# Capillary collapse of wet-developed polystyrene lines

## Problem

A lamellar block copolymer has been aligned, its polystyrene crosslinked and its other block dissolved. What remains is a grating of straight polystyrene lines, standing in a rinse liquid that is about to dry. The pitch is $P=$ 20 nm, and line width $w$ and gap $s$ are equal, so $w=s=$ 10 nm.

The material data are assumed model parameters:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Young's modulus of the lines | $E$ | 3 GPa |
| Poisson's ratio of the lines | $\nu$ | 0.35 |
| Surface tension of the rinse | $\gamma$ | 0.02 N/m |
| Contact angle on the sidewall, measured through the liquid | $\theta$ | 30° |

Find:

1. the critical height $h_c$ above which two neighbouring lines collapse onto each other, and the corresponding aspect ratio $h_c/w$;
2. the tip deflection and the remaining tip gap for lines of height 25 nm;
3. the largest surface tension that lines of height 40 nm tolerate at the same contact angle;
4. the allowed aspect ratio at pitches of 10 nm and 40 nm, with equal line and gap;
5. the line width that gives the largest critical height at the original pitch.

## Model and conventions

Consider two neighbouring lines with liquid in the gap between them, while the gaps on their outer sides are already dry. The model rests on these premises:

- Each line is a linear elastic cantilever, clamped at its foot and free at its top. It bends with small slopes, and shear deformation is left out.
- The lines are long, so strain along their length is zero (plane strain). All forces are counted per unit length of line.
- The liquid fills the shared gap to the top at every deflection considered. Its pressure is uniform, and the meniscus sits at the tips.
- The sidewalls are treated as vertical when the meniscus curvature is calculated, and $0\le\theta<90^\circ$.
- The pressure difference across each line is the one load. Forces exerted directly by the liquid surface at the contact line are left out.
- The load builds up slowly, so the lines follow their equilibrium position for as long as one exists.

The tip deflection $\delta$ of each line is positive towards the shared gap. Both lines have the same stiffness and carry the same pressure difference, so both deflect by $\delta$, and the tip gap shrinks from $s$ to $s-2\delta$.

## Solution

### Step 1: stiffness of a line

Let $\sigma$ be the bending stress along the height. Zero strain along the length requires a stress $\nu\sigma$ in that direction. The strain along the height is then $(\sigma-\nu^2\sigma)/E$, which defines the plane-strain modulus

$$E'=\frac{E}{1-\nu^2}.$$

Its value is 3.42 GPa. The bending stiffness per unit length follows by integrating over the line width:

$$D=\int_{-w/2}^{w/2}E'y^2\,dy=\frac{E'w^3}{12}.$$

### Step 2: deflection under a uniform pressure

Let $p$ be the pressure difference that pushes a line of height $h$ towards the shared gap. At height $z$ above the foot, the load on the part above $z$ exerts the bending moment $p(h-z)^2/2$. The curvature there is this moment divided by $D$, and it moves the tip by the curvature times the lever arm $h-z$. Summing over the height gives

$$\delta=\int_0^h\frac{p(h-z)^3}{2D}\,dz=\frac{p\,h^4}{8D}=\frac{3p\,h^4}{2E'w^3}.$$

### Step 3: pressure set by the tip gap

The meniscus is a cylindrical surface that spans the tip gap $s-2\delta$ and meets both walls at the angle $\theta$. Its radius is $(s-2\delta)/(2\cos\theta)$. The Laplace law then gives the amount by which the liquid pressure lies below ambient:

$$p=\frac{2\gamma\cos\theta}{s-2\delta}.$$

This is the feedback behind the collapse: a deflection narrows the gap, and the narrower gap raises the pressure difference.

### Step 4: where equilibrium is lost

Inserting this pressure into the deflection formula and multiplying by $s-2\delta$ gives the equilibrium condition

$$\delta\,(s-2\delta)=\frac{3\gamma\cos\theta\,h^4}{E'w^3}.$$

The left side vanishes at $\delta=0$ and at $\delta=s/2$, where the tips touch. Its derivative, $s-4\delta$, is zero at $\delta=s/4$, where the left side reaches its maximum $s^2/8$.

For a right side below $s^2/8$ there are two equilibria. Between them the elastic restoring pressure $8D\delta/h^4$ exceeds the capillary pressure, and outside them it is smaller. A line displaced slightly from the smaller root is therefore driven back to it, while one displaced from the larger root is driven away. The smaller root is the stable state.

For a right side above $s^2/8$ the capillary pressure wins at every deflection, and the tips close. Setting the right side equal to $s^2/8$ gives the limit:

$$\boxed{h_c^4=\frac{E'w^3s^2}{24\,\gamma\cos\theta}}$$

At this limit each tip has moved by $s/4$, so half of the original gap is still open when stability is lost.

### Part 1: critical height

The units combine conveniently because 1 GPa = 1 N/(m·nm). With widths in nm and surface tension in N/m, the result is in nm⁴:

$$h_c^4=\frac{(3.42\ \mathrm{N\,m^{-1}\,nm^{-1}})\,(10\ \mathrm{nm})^3\,(10\ \mathrm{nm})^2}{24\,(0.02\ \mathrm{N\,m^{-1}})\cos(30^\circ)}.$$

This is 8.22 × 10⁵ nm⁴. The fourth root gives

**$h_c=$ 30.1 nm, and $h_c/w=$ 3.01.**

A calculation without the feedback would keep the pressure at its initial value $2\gamma\cos\theta/s$ and wait for the tips to touch at $\delta=s/2$. That replaces the factor 24 by 6 and gives 42.6 nm, which is too high by a factor $\sqrt2$ within this model.

The fourth root also softens the effect of the assumed parameters. Halving $E'$, or doubling $\gamma$, lowers the critical height to 84.1 percent of its value.

### Part 2: lines below the limit

Since $3\gamma\cos\theta\,h^4/(E'w^3)=(s^2/8)(h/h_c)^4$, the equilibrium condition is a quadratic equation in $\delta$. Its stable root is

$$\delta=\frac{s}{4}\left[1-\sqrt{1-\left(\frac{h}{h_c}\right)^4}\right].$$

For $h=$ 25 nm this gives

**$\delta=$ 0.689 nm, with a remaining tip gap of 8.62 nm.**

The pressure difference at this gap is 4.02 MPa. Put back into $\delta=ph^4/(8D)$, it reproduces the same deflection. These lines lean towards each other but do not collapse.

The plot below compares the capillary pressure with the elastic restoring pressure $8D\delta/h^4$ for three line heights, at $w=s=$ 10 nm and the assumed material data. For $h=$ 25 nm the two are equal at two deflections, of which the smaller is the stable state, and for $h=h_c$ they just touch at $\delta=s/4$. For $h=$ 40 nm the restoring pressure stays below the capillary pressure throughout, so no equilibrium exists.

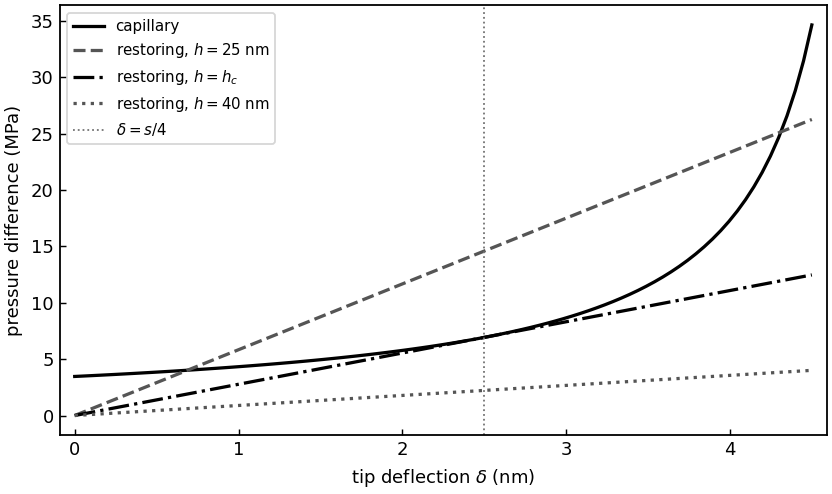

### Part 3: surface tension for taller lines

A height of 40 nm exceeds $h_c$, so the assumed rinse would collapse these lines. Solving the boxed result for the surface tension gives

$$\gamma_{\max}=\frac{E'w^3s^2}{24\cos\theta\,h^4}.$$

**The limit is $\gamma_{\max}=$ 0.00643 N/m.** The surface tension must stay below this value. Because $\gamma_{\max}\propto h^{-4}$, doubling the height divides the tolerated surface tension by 16.

### Part 4: scaling with pitch

Let $f=w/P$ be the duty, so $w=fP$ and $s=(1-f)P$. Dividing the boxed result by $w^4$ and taking the fourth root gives

$$\frac{h_c}{w}=\left[\frac{E'(1-f)^2P}{24\,\gamma\cos\theta\,f}\right]^{1/4}.$$

At fixed duty and fixed material parameters, the critical height scales as $P^{5/4}$ and the allowed aspect ratio as $P^{1/4}$. For equal line and gap:

| Pitch (nm) | Critical height (nm) | Allowed aspect ratio |
|---|---|---|
| 10 | 12.7 | 2.53 |
| 20 | 30.1 | 3.01 |
| 40 | 71.6 | 3.58 |

Each halving of the pitch divides the aspect ratio by $2^{1/4}$ and the height by $2^{5/4}$. The allowed height therefore shrinks faster than the pitch.

### Part 5: best line width at fixed pitch

At fixed pitch, $h_c^4$ is proportional to $w^3(P-w)^2$. The logarithmic derivative vanishes when

$$\frac{3}{w}=\frac{2}{P-w},\qquad\text{so}\qquad w=\frac{3P}{5}.$$

The product is zero at $w=0$ and $w=P$ and positive between them, so this single stationary point is the maximum.

**The best width is 12 nm, with a gap of 8 nm and $h_c=$ 30.9 nm.**

The critical height rises by 2.55 percent over the design with equal line and gap. The aspect ratio $h_c/w$ falls to 2.57, because the line widens by a larger factor than the height gains. By the boxed formula, the same gain in height at equal line and gap would follow from lowering $\gamma\cos\theta$ by 9.58 percent.